\section*{Tsirelson bound and the inference of source parameters from CHSH data}

\subsection*{Statement}

Two parties hold the factors of a Hilbert space $\mathcal H_A\otimes\mathcal H_B$ of any dimension. The first measures $A$ or $A'$, the second $B$ or $B'$. All four observables are dichotomic: they are self-adjoint and square to the identity, so their outcomes are $\pm1$. The Clauser--Horne--Shimony--Holt (CHSH) operator is
\begin{equation}
S=A\otimes(B+B')+A'\otimes(B-B'),
\end{equation}
and its mean in a state $\rho$ is $s=\operatorname{tr}(\rho S)$. With $\|\cdot\|$ the operator norm, define
\begin{equation}
C_A=\tfrac{i}{2}[A,A'],\quad C_B=\tfrac{i}{2}[B,B'],\quad \kappa_A=\|C_A\|,\quad \kappa_B=\|C_B\|.
\end{equation}

\textbf{Theorem.} The CHSH operator obeys
\begin{equation}\label{eq:square}
S^2=4-[A,A']\otimes[B,B']=4\,(1+C_A\otimes C_B),
\end{equation}
and for every state
\begin{equation}\label{eq:bound}
|s|\le\|S\|=2\sqrt{1+\kappa_A\kappa_B}\le2\sqrt2 .
\end{equation}
Two qubits attain the Tsirelson bound $2\sqrt2$. A state that violates the local hidden-variable bound $|s|\le2$ exists if and only if both commutators are nonzero. Conversely, a known $s$ bounds the commutators from below:
\begin{equation}\label{eq:K}
\min(\kappa_A,\kappa_B)\ge\kappa_A\kappa_B\ge K,\qquad K=\frac{s^2}{4}-1 .
\end{equation}

\subsection*{The inverse problem}

\textbf{Data.} A source of polarisation-entangled photon pairs based on $\beta$-barium borate (BBO) feeds two two-channel polarisers. The recorded pairs are taken to be described by one state, independent of the settings. The following mean products of outcomes are made for the exercise and rounded as data are:
\begin{equation}\label{eq:data}
\begin{aligned}
E_1&=\langle A\otimes B\rangle=0.70087, & E_2&=\langle A\otimes B'\rangle=0.71315,\\
E_3&=\langle A'\otimes B\rangle=0.71299, & E_4&=\langle A'\otimes B'\rangle=-0.70059.
\end{aligned}
\end{equation}
Their errors are independent, with a common standard deviation $\sigma=0.00005$ that includes the rounding. Errors are propagated to first order, and $\pm$ denotes one standard error.

\textbf{Model.} Let $X,Y,Z$ be the Pauli matrices, with horizontal and vertical polarisation $|H\rangle,|V\rangle$ the eigenstates of $Z$ for $+1,-1$. An ideal polariser at angle $\theta$ to the horizontal measures
\begin{equation}
O(\theta)=Z\cos2\theta+X\sin2\theta .
\end{equation}
The model assumes that the second party's two settings share an unknown offset $\varepsilon$, with $|\varepsilon|<\pi/8$:
\begin{equation}\label{eq:settings}
A=O(0),\quad A'=O(\tfrac{\pi}{4}),\quad B=O(\tfrac{\pi}{8}+\varepsilon),\quad B'=O(-\tfrac{\pi}{8}+\varepsilon).
\end{equation}
It assumes the state
\begin{equation}\label{eq:rho}
\rho=\tfrac14\left[1+V_z\,Z\otimes Z+V_x\,(X\otimes X-Y\otimes Y)\right],
\end{equation}
with unknown visibilities $V_z,V_x>0$ in the horizontal--vertical and diagonal bases. The problem is to find $V_z$, $V_x$ and $\varepsilon$ with their errors, and to apportion the distance of $s$ from $2\sqrt2$ between noise and misalignment.

\textbf{Solution.} The visibilities are
\begin{equation}\label{eq:V}
V_z=\sqrt{E_1^2+E_2^2},\qquad V_x=\sqrt{E_3^2+E_4^2}.
\end{equation}
The two angles $\varphi_z=\arctan(E_2/E_1)$ and $\varphi_x=\arctan(-E_3/E_4)$ give the offset
\begin{equation}\label{eq:eps}
\varepsilon=\frac12\left(\frac{V_z^2\varphi_z+V_x^2\varphi_x}{V_z^2+V_x^2}-\frac{\pi}{4}\right).
\end{equation}
The three estimates are uncorrelated, with standard errors
\begin{equation}\label{eq:errors}
\sigma_{V_z}=\sigma_{V_x}=\sigma,\qquad \sigma_\varepsilon=\frac{\sigma}{2\sqrt{V_z^2+V_x^2}} .
\end{equation}

\subsection*{Proof of the theorem}

From $B^2=B'^2=1$ follow
\begin{equation}
(B+B')^2+(B-B')^2=4,\qquad (B\pm B')(B\mp B')=\mp[B,B'].
\end{equation}
Since $A^2=A'^2=1$, the squares of the two terms of $S$ add up to $4$. The cross terms are $-AA'\otimes[B,B']+A'A\otimes[B,B']$, which proves \eqref{eq:square}.

The observables are unitary, so $\|[A,A']\|\le2$ and $\kappa_A\le1$; likewise $\kappa_B\le1$. The operator $C_A$ is self-adjoint and satisfies $AC_AA=-C_A$. Its spectrum is therefore symmetric about zero and contains both $\kappa_A$ and $-\kappa_A$, and the same argument applies to $C_B$. The spectrum of a tensor product of bounded self-adjoint operators consists of the products of their spectral values, so the top of the spectrum of $S^2$ is $4(1+\kappa_A\kappa_B)$. As $S$ is self-adjoint, $\|S\|^2=\|S^2\|$, and \eqref{eq:bound} follows. Squaring it and using $\kappa_A,\kappa_B\le1$ gives \eqref{eq:K}.

In a local hidden-variable model each value of the hidden variable fixes outcomes $a,a',b,b'=\pm1$, and its distribution is independent of the settings. One of $b+b'$ and $b-b'$ vanishes, so $a(b+b')+a'(b-b')=\pm2$, and averaging gives $|s|\le2$. The supremum of $|s|$ over quantum states is $\|S\|$, which exceeds $2$ if and only if $\kappa_A\kappa_B>0$.

For the settings \eqref{eq:settings} with $\varepsilon=0$, $S=\sqrt2\,(Z\otimes Z+X\otimes X)$. The state $|\Phi^+\rangle=(|HH\rangle+|VV\rangle)/\sqrt2$ has eigenvalue $1$ for both products, so it attains $s=2\sqrt2$.

\subsection*{Proof of the inversion and of the error formulas}

The operator \eqref{eq:rho} is diagonal in the Bell basis, with eigenvalues $(1+V_z\pm2V_x)/4$ and, twice, $(1-V_z)/4$. It is a state when
\begin{equation}\label{eq:positive}
V_z\le1,\qquad 2V_x\le1+V_z .
\end{equation}
With $\varphi=\pi/4+2\varepsilon$ the settings are $A=Z$, $A'=X$, $B=Z\cos\varphi+X\sin\varphi$ and $B'=Z\sin\varphi-X\cos\varphi$. Trace orthogonality of the Pauli products gives
\begin{equation}\label{eq:forward}
(E_1,E_2)=V_z(\cos\varphi,\sin\varphi),\qquad (-E_4,E_3)=V_x(\cos\varphi,\sin\varphi).
\end{equation}
Each pair is a plane vector in polar form with $0<\varphi<\pi/2$. The lengths give \eqref{eq:V}, and the polar angles $\varphi_z,\varphi_x$ are two estimates of $\varphi$.

Differentiating the first pair gives
\begin{equation}
\begin{pmatrix}dV_z\\ V_z\,d\varphi_z\end{pmatrix}
=\begin{pmatrix}\cos\varphi&\sin\varphi\\-\sin\varphi&\cos\varphi\end{pmatrix}
\begin{pmatrix}dE_1\\ dE_2\end{pmatrix}.
\end{equation}
A rotation leaves a covariance matrix proportional to the identity unchanged. Hence $V_z$ and $\varphi_z$ are uncorrelated, with errors $\sigma$ and $\sigma/V_z$. The second pair gives, independently, $\sigma$ for $V_x$ and $\sigma/V_x$ for $\varphi_x$.

The inverse-variance weights of the angles are thus proportional to $V_z^2$ and $V_x^2$, which yields \eqref{eq:eps}. Errors in the weights multiply $\varphi_z-\varphi_x$, itself of first order, and so drop out at first order. The weighted mean has variance $\sigma^2/(V_z^2+V_x^2)$, and halving its standard error gives \eqref{eq:errors}. Four data and three parameters leave one check: under the model,
\begin{equation}
t=\frac{\varphi_x-\varphi_z}{\sigma\sqrt{V_z^{-2}+V_x^{-2}}}
\end{equation}
has zero mean and unit variance.

\subsection*{Inferred parameters}

The data \eqref{eq:data} give the model's parameters as
\begin{equation}
\begin{aligned}
V_z&=0.99990\pm0.00005,\\
V_x&=0.99959\pm0.00005,\\
\varepsilon&=0.2500^\circ\pm0.0010^\circ .
\end{aligned}
\end{equation}
These values satisfy \eqref{eq:positive}, and $t=1.2$ lies within two standard deviations of zero. Equal visibilities would make \eqref{eq:rho} a mixture of $|\Phi^+\rangle$ and white noise. The difference $V_z-V_x$ has error $\sqrt2\,\sigma$ and lies 4.4 standard errors from that case.

By \eqref{eq:forward},
\begin{equation}
s=E_1+E_2+E_3-E_4=\sqrt2\,(V_z+V_x)\cos2\varepsilon .
\end{equation}
Thus $s$ alone fixes neither the difference of the visibilities nor the sign of the offset. Its deficit splits as $2\sqrt2-s=D_V+D_\varepsilon$, with
\begin{equation}
D_V=\sqrt2\,(2-V_z-V_x),\qquad D_\varepsilon=\sqrt2\,(V_z+V_x)(1-\cos2\varepsilon).
\end{equation}
Adding the uncorrelated contributions in quadrature gives the error $2\sigma$ for $D_V$ and
\begin{equation}
\sigma_{D_\varepsilon}^2=4\sigma^2(1-\cos2\varepsilon)^2+8(V_z+V_x)^2\sigma_\varepsilon^2\sin^22\varepsilon .
\end{equation}
The results are $D_V=0.00072\pm0.00010$ and $D_\varepsilon=0.0001077\pm0.0000009$. Noise in the state accounts for the larger part, 87 per cent. Removing the offset would raise $s$ to $2.82771$.

The split of the deficit into $D_V$ and $D_\varepsilon$ can be read from a plot of $s=\sqrt2\,(V_z+V_x)\cos2\varepsilon$ against the offset, drawn for unit visibilities and for the inferred $V_z=0.99990$ and $V_x=0.99959$. At $\varepsilon=0$ the upper curve touches the Tsirelson bound, and the gap between the curves is $D_V$. The much smaller drop along the lower curve, from its maximum to the value of $s$ at the inferred $\varepsilon=0.25^\circ$, is $D_\varepsilon$; the curve is even, so the opposite offset would give the same $s$.

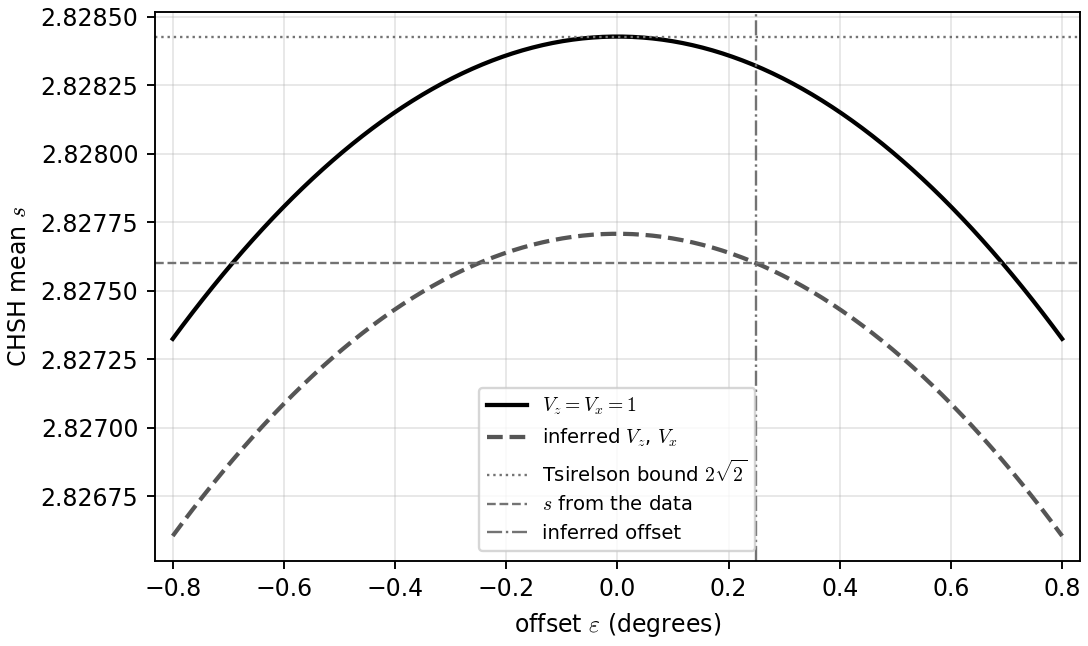

\subsection*{Inference without the state model}

The sum of the four data has error $\sigma_s=2\sigma$, so
\begin{equation}
s=2.82760\pm0.00010,
\end{equation}
which is 8.3 standard errors below $2\sqrt2$. Since $dK=s\,ds/2$, the bound \eqref{eq:K} has error $\sigma_K=|s|\sigma$:
\begin{equation}
K=0.99883\pm0.00014.
\end{equation}
This is the estimated lower bound on each of $\kappa_A$ and $\kappa_B$, for any state and any dimension.

For two ideal polariser settings separated by an angle $\Delta$ between $0$ and $\pi/2$,
\begin{equation}
[O(\theta),O(\theta+\Delta)]=2iY\sin2\Delta ,
\end{equation}
so $\kappa=\sin2\Delta$. Then \eqref{eq:K} and differentiation with respect to $K$ give
\begin{equation}
\left|\Delta-\frac{\pi}{4}\right|\le w=\frac12\arccos K,\qquad \sigma_w=\frac{\sigma_K}{2\sqrt{1-K^2}} .
\end{equation}
Whatever the two-photon polarisation state, the data therefore place the angle between each party's settings within $w=1.39^\circ\pm0.08^\circ$ of $\pi/4$.